Dear colleague,

The first derivation below of the low-density limit of the exchange-correlation energy is wrong: it loses a factor 2. The kinetic correlation energy exposes the loss, and a two-electron density gives its size.

PREMISES

I use Hartree atomic units. The scaled density n_γ(r) = γ³n(γr) keeps the electron number fixed and becomes dilute as γ → 0. Let T be the kinetic energy operator, Vee the electron repulsion and U the Hartree energy. Let F(λ; n) be the minimum of ⟨T + λVee⟩ over antisymmetric wavefunctions giving n. I assume that the minimizer exists and varies smoothly with the coupling λ ≥ 0, and I write W(λ; n) = ⟨Vee⟩ − U for it.

Define Ex = W(0; n), Exc = F(1; n) − F(0; n) − U and Ec = Exc − Ex. The kinetic correlation energy Tc is ⟨T⟩ at λ = 1 minus ⟨T⟩ at λ = 0. These definitions and the Hellmann–Feynman theorem, ∂F/∂λ = W + U, give

Exc[n] = ∫₀¹ W(λ; n) dλ,  Tc[n] = Exc[n] − W(1; n).  (1)

Scaling a wavefunction multiplies ⟨T⟩ by γ², and ⟨Vee⟩ and U by γ. The minimizer for n_γ at coupling λ is therefore the scaled minimizer for n at coupling μ = λ/γ, so that

W(λ; n_γ) = γW(λ/γ; n),  Exc[n_γ] = γ² ∫₀^(1/γ) W(μ; n) dμ.  (2)

My last premise is the strong-coupling form

W(μ; n) = W∞ + W′∞ μ^(−1/2) + ρ(μ),  (3)

where μ^(1/2)ρ(μ) → 0 as μ → ∞. Here W∞ = inf⟨Vee⟩ − U, the infimum running over all wavefunctions giving n, and W′∞ > 0 is the zero-point coefficient; its prime is a label. From here on W∞, W′∞, U and Ex refer to the unscaled density.

THE WRONG ATTEMPT

For small γ and fixed λ > 0 the coupling λ/γ is large, so (2) and (3) give

W(λ; n_γ) ≈ γW∞ + γ^(3/2) W′∞ λ^(−1/2).  (A)

Integrate over λ as in (1), raising the exponent by one:

∫₀¹ λ^(−1/2) dλ = [λ^(1/2)]₀¹ = 1.  (B, wrong)

Hence

Exc[n_γ] ≈ γW∞ + γ^(3/2) W′∞.  (C, wrong)

THE SYMPTOM

Since exchange scales as γEx, line (C) gives Ec[n_γ]/γ → W∞ − Ex. Any coefficient of γ^(3/2) would give that limit, so it cannot reveal the fault.

Now compute Tc in two ways. Equations (1) and (2) give

Tc[n_γ] = Exc[n_γ] − γW(1/γ; n).  (4)

Differentiating the integral in (2) gives γ dExc[n_γ]/dγ = 2Exc[n_γ] − γW(1/γ; n), so that also

Tc[n_γ] = γ dExc[n_γ]/dγ − Exc[n_γ].  (5)

Insert the trial form γW∞ + cγ^(3/2)W′∞ for Exc[n_γ], differentiating term by term. At order γ^(3/2), equation (4) yields (c − 1)γ^(3/2)W′∞ and equation (5) yields (c/2)γ^(3/2)W′∞.

Line (C) has c = 1. It makes Tc vanish at this order by one route and equal ½γ^(3/2)W′∞ by the other, although both routes describe the same quantity. Agreement requires c − 1 = c/2, that is, c = 2.

THE FAULTY LINE

The fault is in (B). The derivative of λ^(1/2) is ½λ^(−1/2), so the antiderivative needed is 2λ^(1/2), and

∫₀¹ λ^(−1/2) dλ = 2.

The value 1 is impossible because the integrand exceeds 1 throughout 0 < λ < 1. In effect (B) replaces the average of W over the coupling by its value at λ = 1, and by (1) the difference between those two is Tc.

THE MENDED DERIVATION

Put (3) into the integral in (2) and keep the remainder:

Exc[n_γ] = γW∞ + 2γ^(3/2)W′∞ + γ² ∫₀^(1/γ) ρ(μ) dμ.

For any ε > 0 there is an M such that |ρ(μ)| ≤ εμ^(−1/2) for μ > M. The integral of |ρ| from 0 to M is a finite number K, because W is continuous and μ^(−1/2) is integrable at zero. For γ < 1/M the last term is thus bounded in magnitude by Kγ² + 2εγ^(3/2). As ε is arbitrary, that term is o(γ^(3/2)), meaning that its ratio to γ^(3/2) tends to zero. With (4), the results for γ → 0 are

Exc[n_γ] = γW∞ + 2γ^(3/2)W′∞ + o(γ^(3/2)),  (6)

Ec[n_γ]/γ = W∞ − Ex + 2γ^(1/2)W′∞ + o(γ^(1/2)),  (7)

Tc[n_γ] = γ^(3/2)W′∞ + o(γ^(3/2)).  (8)

TWO ELECTRONS IN AN EXPONENTIAL DENSITY

Take a spin singlet with the model density n(r) = (2/π)e^(−2r), so that n_γ(r) = (2γ³/π)e^(−2γr). The fraction of the density within radius r is

P(r) = 1 − e^(−2r)(1 + 2r + 2r²),  P′(r) = 4r²e^(−2r).

Then U = 4∫₀^∞ (PP′/r) dr = 5/4, and one doubly occupied orbital gives Ex = −U/2 = −5/8.

For the infimum of ⟨Vee⟩ I use the strictly correlated solution for two electrons in a spherical density. When one electron is at radius r, the other lies on the opposite side of the centre at radius f(r), where the co-motion function f obeys

P(r) + P(f) = 1.

The separation is D = r + f, and differentiation gives s = −df/dr = (r/f)²e^(2(f − r)). The two radii coincide at a = 1.337 bohr. For a quantity X symmetric in the two electrons, the density average is Av[X] = 2∫₀^a X P′ dr. Solving for f and integrating numerically,

W∞ = Av[1/D] − U = -0.9108 hartree,

and the limit of Ec[n_γ]/γ is W∞ − Ex = -0.2858 hartree.

For W′∞ I take as a premise that at large λ the electrons oscillate harmonically about these configurations. Their potential energy is λ times the sum of their repulsion and a one-body potential v for each, with force balance fixing dv/dr = 1/D². The matrix of second derivatives of that sum splits into three 2 × 2 blocks.

For outward radial displacements the block has diagonal entries 2s/D³ and 2/(sD³), and off-diagonal entries 2/D³. For each of the two transverse directions it has diagonal entries f/(rD³) and r/(fD³), and off-diagonal entries 1/D³. Each block has zero determinant, so its nonzero eigenvalue is its trace:

ω∥² = 2(s + 1/s)/D³,  ω⊥² = (f/r + r/f)/D³.

The oscillation frequencies are λ^(1/2)ω. The expectation value of v is fixed by the density and cancels when F is formed, leaving

F(λ; n) ≈ λ(W∞ + U) + ½λ^(1/2) Av[ω∥ + 2ω⊥].

Differentiating in λ and comparing with (3),

W′∞ = ¼ Av[ω∥ + 2ω⊥] = 0.293 hartree.

By the oscillator virial theorem half the zero-point energy is kinetic, so ⟨T⟩ ≈ λ^(1/2)W′∞. Setting λ = 1/γ and multiplying by γ² gives γ^(3/2)W′∞ for n_γ, while the noninteracting kinetic energy scales as γ². This recovers (8) without an integration over the coupling.

THE SIZE OF THE ERROR

Line (C) puts Exc and Ec too low by γ^(3/2)W′∞, which is half the zero-point term of (6) and the whole leading term of Tc. The table compares (C) with the mended formulas, remainders omitted. The last column is the missing energy divided by the mended |Ec|.

γ | wrong Ec/γ (hartree) | mended Ec/γ (hartree) | missing energy (meV) | relative error
0.01 | -0.257 | -0.227 | 7.97 | 12.9 %
0.001 | -0.277 | -0.267 | 0.252 | 3.5 %
0.0001 | -0.283 | -0.280 | 0.00797 | 1.0 %

The relative error in Ec falls as γ^(1/2) when γ → 0. The relative error in Tc persists: (C) loses all of the leading term through (4) and half of it through (5). Likewise, if you read W′∞ from the limiting slope of Exc[n_γ]/γ against γ^(1/2) using (C), you will obtain 0.586 hartree, twice the 0.293 hartree that the oscillations give.

Reading W′∞ from the slope works equally with Ec[n_γ]/γ, which differs from Exc[n_γ]/γ only by the constant Ex and is plotted here against γ^(1/2) for the two-electron exponential density, remainders omitted. Both lines reach W∞ − Ex = -0.2858 hartree at γ = 0, which is why the limit cannot reveal the fault. The mended line (7) rises with slope 2W′∞, the line from (C) with only half that slope.

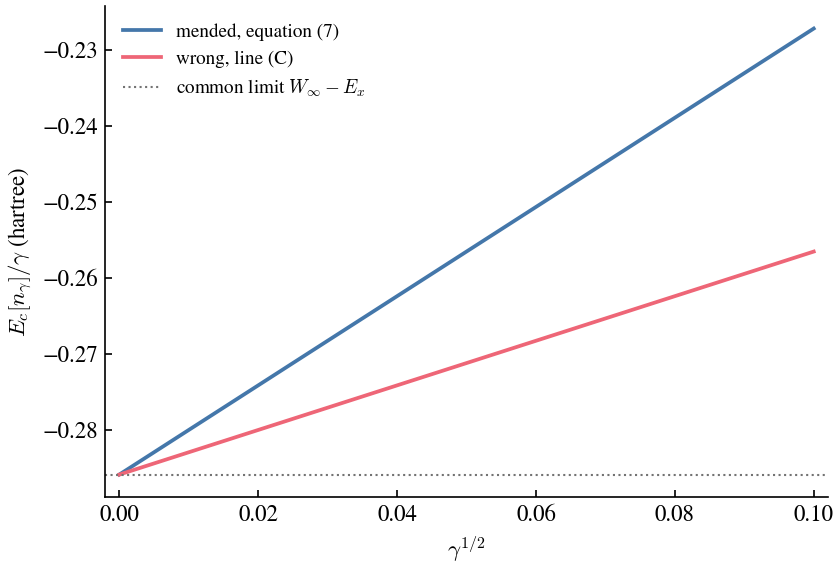

With best wishes